**Subject: The total amplitude at boost speed 0.8**

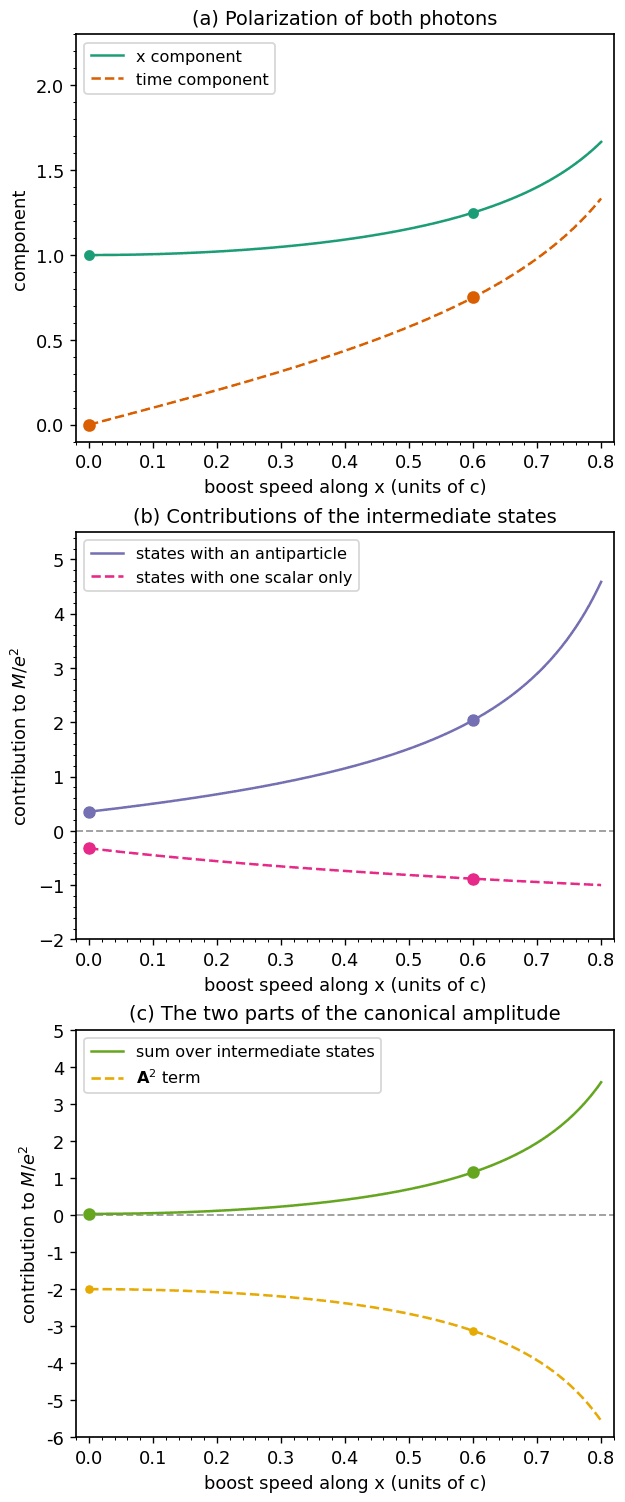

Hi Meera,

The number you need for $M/e^2$ isn't drawn, but panel (c) gives it. The amplitude $M$ for a photon scattering off a charged spin-0 particle (charge $e$), at lowest order, is the sum of the two curves there. Read green and yellow at the right edge, speed 0.8, and add them with their signs. You should land close to $-2$.

Now add the two markers at speed 0. You get the same total within reading accuracy, although both curves have moved by more than 3 units in between. This is one and the same collision, seen from different frames.

Panel (a) shows why the total holds still. The yellow curve is $-2\times(\text{teal})^2$, while green rises from its starting value by $2\times(\text{orange})^2$. At the 0.6 markers,

$$1.25^2-0.75^2=1.$$

Try another speed: the difference of squares stays 1, so the two changes in (c) cancel. I'd therefore take your number from the left edge, where green is almost zero and you aren't subtracting two large readings.

As for your shortcut of keeping only the $\mathbf A^2$ term: it's fine at speed 0, but don't use it at 0.8. The scattering probability goes as $|M|^2$, so divide the yellow value at the right edge by your total and square the result. The shortcut overestimates the probability by a factor of about 8.

Keep the antiparticle states too. In panel (b) they supply all of the upward growth that offsets the yellow curve; the states with one scalar only move the other way. Those antiparticles exist only in the intermediate states, so you won't find one among the outgoing particles, but the sum is wrong without them.

Best,
Tomás